\section*{Premises and conventions}

I consider $N$ bosons of mass $m$ with two internal states, coupled by a radio-frequency field whose detuning is swept through resonance. I want the fraction of atoms that fails to follow the sweep when the sweep is made arbitrarily slow. My premises are these.

\begin{enumerate}
\item The mean-field description holds: $N\gg1$, and all atoms occupy the state $\psi(\mathbf r)\,(a|1\rangle+b|2\rangle)$ with $|a|^2+|b|^2=1$. The slow-sweep limit is taken within this description.
\item The normalised orbital $\psi$ is fixed in time and common to both components. There is no loss and no dephasing.
\item The atoms interact through contact couplings $g_{ij}=4\pi\hbar^2\ell_{ij}/m$, where $\ell_{ij}$ are the scattering lengths.
\item The rotating-wave approximation holds. In the rotating frame state $|1\rangle$ lies $\hbar\delta$ above state $|2\rangle$, and the coupling matrix element is $\hbar v/2$ with constant $v>0$.
\end{enumerate}

I also use the adiabatic theorem of classical mechanics. For one degree of freedom and a slowly varied parameter, the phase-space area enclosed by an orbit is conserved in the limit of slow variation, provided the orbital frequency stays away from zero. Under the same condition a state at a stable equilibrium follows that equilibrium.

With the mean density $n=N\int|\psi|^4\,d^3r$, the energy per atom is, up to a constant,
\begin{equation}
E=\frac{\hbar\delta}{2}\left(|a|^2-|b|^2\right)+\frac{\hbar v}{2}\left(a^*b+b^*a\right)
+\frac n2\left(g_{11}|a|^4+g_{22}|b|^4+2g_{12}|a|^2|b|^2\right).
\label{eq:energy}
\end{equation}
I introduce the imbalance $s=|b|^2-|a|^2$, so that $|a|^2=(1-s)/2$ and $|b|^2=(1+s)/2$. The interaction term becomes a constant plus $n(g_{22}-g_{11})s/4+n(g_{11}+g_{22}-2g_{12})s^2/8$. The diagonal part of $E$ is therefore a constant plus $-\hbar\gamma s/2-\hbar cs^2/4$, where
\begin{equation}
\gamma=\delta+\frac{n(g_{11}-g_{22})}{2\hbar},\qquad
c=\frac{4\pi\hbar n\,\Delta\ell}{m},\qquad
\Delta\ell=\ell_{12}-\frac{\ell_{11}+\ell_{22}}{2}.
\label{eq:par}
\end{equation}
The equations of motion are $i\hbar\dot a=\partial E/\partial a^*$ and $i\hbar\dot b=\partial E/\partial b^*$. Terms that multiply $a$ and $b$ by the same real factor change the common phase, and I remove them. This leaves
\begin{equation}
i\frac{d}{dt}\begin{pmatrix}a\\ b\end{pmatrix}
=\frac12\begin{pmatrix}\gamma+cs& v\\ v&-\gamma-cs\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}.
\label{eq:model}
\end{equation}
The bias $\gamma+cs$ and the gap $v$ are angular frequencies. I take $c\ge0$ and sweep $\gamma=\alpha t$ with $\alpha>0$. At $t\to-\infty$ the system is in the lower level, $|a|=1$. At $t\to+\infty$ the lower level is $|b|=1$, so I define the tunnelling probability as
\begin{equation}
P=|a(+\infty)|^2=\frac{1-s(+\infty)}{2}.
\label{eq:Pdef}
\end{equation}

\section*{Reduction to one classical degree of freedom}

I define the relative phase by $\phi=\arg b-\arg a-\pi$. The second row of \eqref{eq:model} gives $d|b|^2/dt=v\,\mathrm{Im}(b^*a)=v|a||b|\sin\phi$. Dividing each row by its amplitude and taking the real part gives the rates of the two phases,
\begin{equation}
\frac{d\arg a}{dt}=-\frac{\gamma+cs}{2}+\frac v2\frac{|b|}{|a|}\cos\phi,\qquad
\frac{d\arg b}{dt}=\frac{\gamma+cs}{2}+\frac v2\frac{|a|}{|b|}\cos\phi .
\end{equation}
With $2|a||b|=\sqrt{1-s^2}$ these combine into
\begin{equation}
\dot s=v\sqrt{1-s^2}\,\sin\phi,\qquad
\dot\phi=\gamma+cs-\frac{vs\cos\phi}{\sqrt{1-s^2}}.
\label{eq:eom}
\end{equation}
They are Hamilton's equations, $\dot s=\partial H/\partial\phi$ and $\dot\phi=-\partial H/\partial s$, for
\begin{equation}
H=-\gamma s-\frac c2s^2-v\sqrt{1-s^2}\,\cos\phi ,
\label{eq:H}
\end{equation}
which equals $2E/\hbar$ up to a constant. The phase space is the unit sphere with height $s$ and azimuth $\phi$. Its area element is $ds\,d\phi$ and its total area is $4\pi$. The action of an orbit is its enclosed area divided by $2\pi$.

Two consequences will be needed. First, along any trajectory of the swept system,
\begin{equation}
\frac{dH}{dt}=\frac{\partial H}{\partial t}=-\alpha s,\qquad\text{so that}\qquad |\Delta H|\le|\Delta\gamma|
\label{eq:bound}
\end{equation}
over any interval, whatever the rate. Second, as $\gamma\to+\infty$ the orbits become circles of constant $s$ around the minimum of $H$ at $s=1$. The cap enclosed by such a circle has area $A=2\pi(1-s)$, and \eqref{eq:Pdef} becomes
\begin{equation}
P=\frac{A}{4\pi}.
\label{eq:PA}
\end{equation}
The task is thus to find the area enclosed by the final orbit.

\section*{Stationary states and the loop}

At fixed $\gamma$, a stationary state of \eqref{eq:model} has the form $(a,b)\propto e^{-i\mu t}$ and is a fixed point of \eqref{eq:eom}. The poles are not stationary, because $v\neq0$. Hence $\dot s=0$ requires $\phi=0$ or $\phi=\pi$.

For $\phi=\pi$ the condition $\dot\phi=0$ reads $\gamma=-cs-vs/\sqrt{1-s^2}$. The right side decreases monotonically from $+\infty$ to $-\infty$, so there is one solution for every $\gamma$. It is the maximum of $H$, the upper level.

For $\phi=0$ the condition is
\begin{equation}
\gamma=G(s)\equiv\frac{vs}{\sqrt{1-s^2}}-cs,\qquad
G'(s)=\frac{v}{(1-s^2)^{3/2}}-c .
\label{eq:G}
\end{equation}
The smallest value of $G'$ is $v-c$, reached at $s=0$. For $c\le v$ the function $G$ is monotonic and the lower level is single valued. For $c>v$ the derivative vanishes at $s=\pm\sigma$, where
\begin{equation}
q=\left(\frac vc\right)^{1/3},\qquad \sigma=\sqrt{1-q^2}.
\label{eq:sigma}
\end{equation}
Then $G$ rises from $-\infty$ to a local maximum at $s=-\sigma$, falls to a local minimum at $s=\sigma$, and rises again to $+\infty$. Using $v=cq^3$ and $\sqrt{1-\sigma^2}=q$, I find $G(-\sigma)=-cq^2\sigma+c\sigma=c\sigma^3$. Since $G$ is odd, the two folds lie at $\gamma=\pm\gamma_c$ with
\begin{equation}
\gamma_c=c\sigma^3=\left(c^{2/3}-v^{2/3}\right)^{3/2}.
\label{eq:gc}
\end{equation}
For $|\gamma|<\gamma_c$ the lower level consists of three states.

To see their arrangement I insert $b/a=-\sqrt{(1+s)/(1-s)}$ and $\gamma+cs=vs/\sqrt{1-s^2}$ into the first row of \eqref{eq:model}, which gives
\begin{equation}
\mu=-\frac{v}{2\sqrt{1-s^2}}.
\end{equation}
For $c>v$ the curve $(G(s),\mu(s))$ passes twice through the point $\gamma=0$, $\mu=-c/2$, namely at $s=\pm\sqrt{1-v^2/c^2}$. Between these two passages it forms a closed loop, with its top at $\mu=-v/2$ and vertical tangents at $\pm\gamma_c$.

The energy of the stationary states obeys $dH/d\gamma=-s$, because $H$ is stationary in $s$ and $\phi$. At each fold two branches therefore end on the same side with a common slope, forming a cusp. The two cusps and the crossing of the outer branches at $\gamma=0$ make the swallowtail.

Stability follows from linearising \eqref{eq:eom}. The mixed derivative of $H$ vanishes at the fixed points, so the squared frequency of small oscillations on $\phi=0$ is
\begin{equation}
\omega^2=\frac{\partial^2H}{\partial\phi^2}\frac{\partial^2H}{\partial s^2}
=v\sqrt{1-s^2}\,G'(s)=\frac{v^2}{1-s^2}-cv\sqrt{1-s^2}.
\label{eq:omega}
\end{equation}
For $c>v$ the outer branches, $|s|>\sigma$, are minima of $H$, and the middle branch is a saddle. At each fold a minimum merges with the saddle and $\omega$ vanishes.

For $c<v$, equation \eqref{eq:omega} gives $\omega^2\ge v(v-c)>0$ throughout the sweep. The adiabatic theorem then applies from beginning to end, and $P\to0$ as $\alpha\to0$.

\section*{Passage through the edge of the loop}

Now let $c>v$. The initial state is the minimum on the branch $s<-\sigma$, which ceases to exist at $\gamma=\gamma_c$. From \eqref{eq:H}, the energy at its end point is
\begin{equation}
H_c=c\left(\sigma^4-\frac{\sigma^2}{2}-q^4\right)=c\left(\frac{\sigma^2}{2}-q^2\right),
\label{eq:Hc}
\end{equation}
where I used $\sigma^4-q^4=\sigma^2-q^2$. I choose a small $\epsilon>0$ and divide the sweep into three stages.

For $\gamma\le\gamma_c-\epsilon$ the frequency stays away from zero. As $\alpha\to0$ the state follows the minimum, whose energy at the end of this stage is within $\epsilon$ of $H_c$, since $|dH/d\gamma|\le1$.

For $|\gamma-\gamma_c|<\epsilon$ the adiabatic theorem is not available, but \eqref{eq:bound} limits the change of $H$ to $2\epsilon$. The state thus reaches $\gamma_c+\epsilon$ with an energy within $3\epsilon$ of $H_c$.

For $\gamma\ge\gamma_c+\epsilon$ the sphere carries one minimum, one maximum and no saddle. Every orbit is then a closed curve of nonzero frequency, and the area on its low-energy side is conserved as $\alpha\to0$.

The area of the region below a given energy is continuous in that energy and in $\gamma$, because each level set of $H$ has zero area. I take $\alpha\to0$ first and $\epsilon\to0$ afterwards, and \eqref{eq:PA} gives
\begin{equation}
P_0\equiv\lim_{\alpha\to0}P=\frac{A_c}{4\pi},
\label{eq:P0A}
\end{equation}
where $A_c$ is the area of the region $H<H_c$ at $\gamma=\gamma_c$. This region surrounds the surviving minimum. The action therefore jumps from zero to $A_c/2\pi$ at the edge of the loop, however slow the sweep.

\section*{The action at the edge}

I freeze $\gamma=\gamma_c$ and determine the boundary orbit $H=H_c$. Let $u=s+\sigma$ measure the distance from the fold, and put $k=\sigma q^2$. Equations \eqref{eq:H}, \eqref{eq:gc} and \eqref{eq:Hc} give, on this orbit,
\begin{equation}
v\sqrt{1-s^2}\,\cos\phi=W(s)\equiv-H_c-\gamma_cs-\frac c2s^2
=c\left(q^4+ku-\frac{u^2}{2}\right).
\label{eq:W}
\end{equation}
Squaring the first of equations \eqref{eq:eom} and using $1-s^2=q^2+2\sigma u-u^2$, I obtain
\begin{equation}
\dot u^2=c^2q^6\left(q^2+2\sigma u-u^2\right)-W^2=c^2u^3\left(k-\frac u4\right).
\label{eq:udot}
\end{equation}
The constant and linear terms cancel directly, and the quadratic term has the coefficient $c^2q^4(1-q^2-\sigma^2)=0$. Substitution confirms that \eqref{eq:udot} is solved by
\begin{equation}
u(t')=\frac{4k}{1+k^2c^2t'^2},
\label{eq:orbit}
\end{equation}
where $t'$ is the time of the frozen system. The orbit leaves the fold point at $t'\to-\infty$, turns at $u=4k$, and returns at $t'\to+\infty$. It is a simple closed curve on the sphere.

At the pole $s=-1$ the energy exceeds $H_c$ by $W(-1)=c(1-\sigma)^2(\sigma+\tfrac12)>0$, so this pole lies outside the region. The form $(1-s)\,d\phi$ is regular on the rest of the sphere, and Stokes' theorem gives
\begin{equation}
A_c=\int_{-\infty}^{\infty}(1-s)\,\dot\phi\,dt'.
\label{eq:stokes}
\end{equation}
The sign is fixed by the flow keeping lower energies on the same side everywhere: on the circles around $s=1$ at large $\gamma$ it has $\dot\phi>0$, and the same integral gives $+2\pi(1-s)$.

By \eqref{eq:eom} and \eqref{eq:W}, $\dot\phi=-W'(s)-sW/(1-s^2)$. I multiply by $1-s$, bring the terms over the denominator $1+s=1-\sigma+u$, and divide out:
\begin{equation}
\begin{aligned}
(1-s)\,\dot\phi&=\frac{c\,u^2(3\sigma-u)}{2(1-\sigma+u)}\\
&=c\left[\left(\sigma+\tfrac12\right)u-\frac{u^2}{2}
-\left(\sigma+\tfrac12\right)(1-\sigma)\frac{u}{1-\sigma+u}\right].
\end{aligned}
\label{eq:integrand}
\end{equation}
With \eqref{eq:orbit} and the variable $x=kct'$, the three integrals over the real line are
\begin{equation}
\begin{aligned}
c\int u\,dt'&=\int\frac{4\,dx}{1+x^2}=4\pi,\\
c\int u^2\,dt'&=\int\frac{16k\,dx}{(1+x^2)^2}=8\pi k,\\
c\int\frac{u\,dt'}{1-\sigma+u}&=\int\frac{4\,dx}{(1-\sigma)(1+x^2)+4k}
=\frac{4\pi}{\sqrt{(1-\sigma)(1-\sigma+4k)}}.
\end{aligned}
\end{equation}
Since $k=\sigma(1-\sigma^2)$, the last bracket factorises as $1-\sigma+4k=(1-\sigma)(1+2\sigma)^2$. The third integral is therefore $4\pi/[(1-\sigma)(1+2\sigma)]$. Inserting all three into \eqref{eq:stokes} and \eqref{eq:integrand} yields
\begin{equation}
A_c=4\pi\left(\sigma+\tfrac12\right)-4\pi k-2\pi=4\pi\sigma(1-q^2)=4\pi\sigma^3 .
\end{equation}
With \eqref{eq:P0A} I arrive at the tunnelling probability for an infinitely slow sweep,
\begin{equation}
P_0=\left[1-\left(\frac vc\right)^{2/3}\right]^{3/2}=\frac{\gamma_c}{c},\qquad c>v .
\label{eq:P0}
\end{equation}
It is positive whenever the loop exists, which is the breakdown of adiabaticity. It starts as $[2(c-v)/3v]^{3/2}$ just above threshold and tends to one as $c/v\to\infty$.

Compared with its threshold form, the full result \eqref{eq:P0} is always the smaller, and the two agree only for $c-v\ll v$, where both appear as a line of slope $3/2$ in the logarithmic plot against $(c-v)/v$. At larger $c/v$ the threshold form grows without bound, while $P_0$ bends over towards one. The vertical line marks the ratio $c/v$ = 1.95 of the numerical illustration below, where the threshold form would give 0.50 instead of $P_0$ = 0.215.

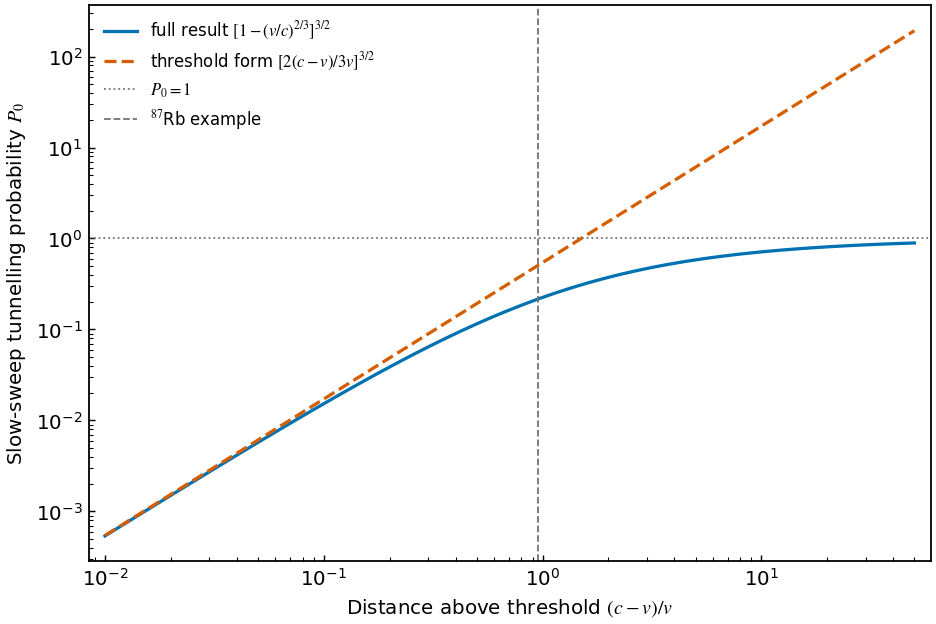

\section*{The critical case $c=v$}

At $c=v$ the loop has shrunk to the point $s=\phi=\gamma=0$, where the frequency \eqref{eq:omega} vanishes. This point is the global minimum of $H$, so $A_c=0$, and the three-stage argument gives $P\to0$. To find how $P$ vanishes, I expand \eqref{eq:eom} about the point. The terms linear in $s$ cancel, leaving
\begin{equation}
\dot s\simeq v\phi,\qquad \dot\phi\simeq\alpha t-\frac v2s^3 .
\end{equation}
Let $\lambda=\alpha/v^2$, and suppose that $s$ scales as $\lambda^{\nu}$ and $vt$ as $\lambda^{-\kappa}$. The first equation makes $\phi$ scale as $\lambda^{\nu+\kappa}$. The three terms of the second balance if $\nu+2\kappa=1-\kappa=3\nu$, which gives $\nu=\kappa=1/4$. I therefore set
\begin{equation}
s=\lambda^{1/4}y,\qquad \phi=\lambda^{1/2}p,\qquad vt=\lambda^{-1/4}\tau .
\label{eq:scale}
\end{equation}
At fixed $y$, $p$ and $\tau$, the next terms in the expansion of \eqref{eq:eom} are of relative order $\lambda^{1/2}$. In the limit $\lambda\to0$ the motion obeys
\begin{equation}
\frac{dy}{d\tau}=p,\qquad \frac{dp}{d\tau}=\tau-\frac{y^3}{2},
\label{eq:inner}
\end{equation}
which contains no parameter.

The instantaneous equilibrium of \eqref{eq:inner} is the real root $y_0=(2\tau)^{1/3}$, with frequency $\Omega=\sqrt{3/2}\,|y_0|$. The adiabaticity parameter $|d\Omega/d\tau|/\Omega^2$ falls as $|\tau|^{-4/3}$, while the expansion requires $|s|\ll1$, that is $|\tau|\ll\lambda^{-3/4}$. In the range $1\ll|\tau|\ll\lambda^{-3/4}$ both \eqref{eq:inner} and the adiabatic theorem hold, and I join the two descriptions there.

On the incoming side the state has zero action, which selects the solution that follows $y_0$ without oscillating. A small correction $y-y_0$ must satisfy $\tfrac32y_0^2(y-y_0)=-d^2y_0/d\tau^2=\tfrac89y_0^{-5}$ at leading order, so
\begin{equation}
y\simeq y_0+\frac{16}{27}\,y_0^{-7}\qquad(\tau\to-\infty).
\label{eq:start}
\end{equation}
On the outgoing side this solution oscillates. Let $J=\oint p\,dy$ be the area of the orbit of $p^2/2+y^4/8-\tau y$ through the current point, at frozen $\tau$. By adiabatic invariance it settles to a constant $J_\infty$, which is independent of $\lambda$ because \eqref{eq:inner} and \eqref{eq:start} are. The scaling \eqref{eq:scale} gives $ds\,d\phi=\lambda^{3/4}\,dy\,dp$, and the area is conserved for the rest of the sweep. Equation \eqref{eq:PA} then gives the leading term
\begin{equation}
P\simeq K\left(\frac{\alpha}{v^2}\right)^{3/4},\qquad K=\frac{J_\infty}{4\pi},\qquad c=v,\quad\alpha\ll v^2 .
\label{eq:crit}
\end{equation}

To establish that $K$ is not zero, I integrate \eqref{eq:inner} by a predictor--corrector Numerov scheme with step $1/4$, starting from \eqref{eq:start} at $\tau=-4$. At two successive turning points, $\tau$ = 4.0 and 5.3, I find $J/4\pi$ = 0.48 and 0.50. I take their mean as the estimate $K\approx$ 0.5.

\section*{Numerical illustration}

I model an rf-coupled two-component $^{87}$Rb condensate with atomic mass 86.909 amu, an assumed mean density $n$ = 200 $\mu\mathrm{m}^{-3}$ and an assumed scattering-length combination $\Delta\ell$ = 0.1 nm. The results that follow belong to this model. Equation \eqref{eq:par} gives $c/2\pi$ = 29.2 Hz.

With a Rabi frequency $v/2\pi$ = 15 Hz, the ratio $c/v$ is 1.95, so the lower level has a loop. Equation \eqref{eq:sigma} gives $\sigma$ = 0.599, and by \eqref{eq:gc} the edges lie at $\gamma_c/2\pi$ = 6.29 Hz on either side of the shifted resonance $\gamma=0$. In a slow upward sweep the condensate follows its branch past resonance up to $+\gamma_c$, where the fraction in state $|2\rangle$ has reached $(1-\sigma)/2$ = 0.200. It then passes onto an orbit enclosing the area $A_c$ = 2.70. By \eqref{eq:P0}, a fraction $P_0$ = 0.215 of the atoms remains in state $|1\rangle$ at the end, even as the sweep rate goes to zero.

Raising the Rabi frequency to 29.2 Hz closes the loop and makes $c=v$. A sweep at $\alpha/2\pi$ = 80 Hz/s then has $\lambda$ = 0.0149, and the leading term \eqref{eq:crit} gives $P\approx$ 0.02. Each halving of the rate multiplies this term by $2^{-3/4}$ = 0.595.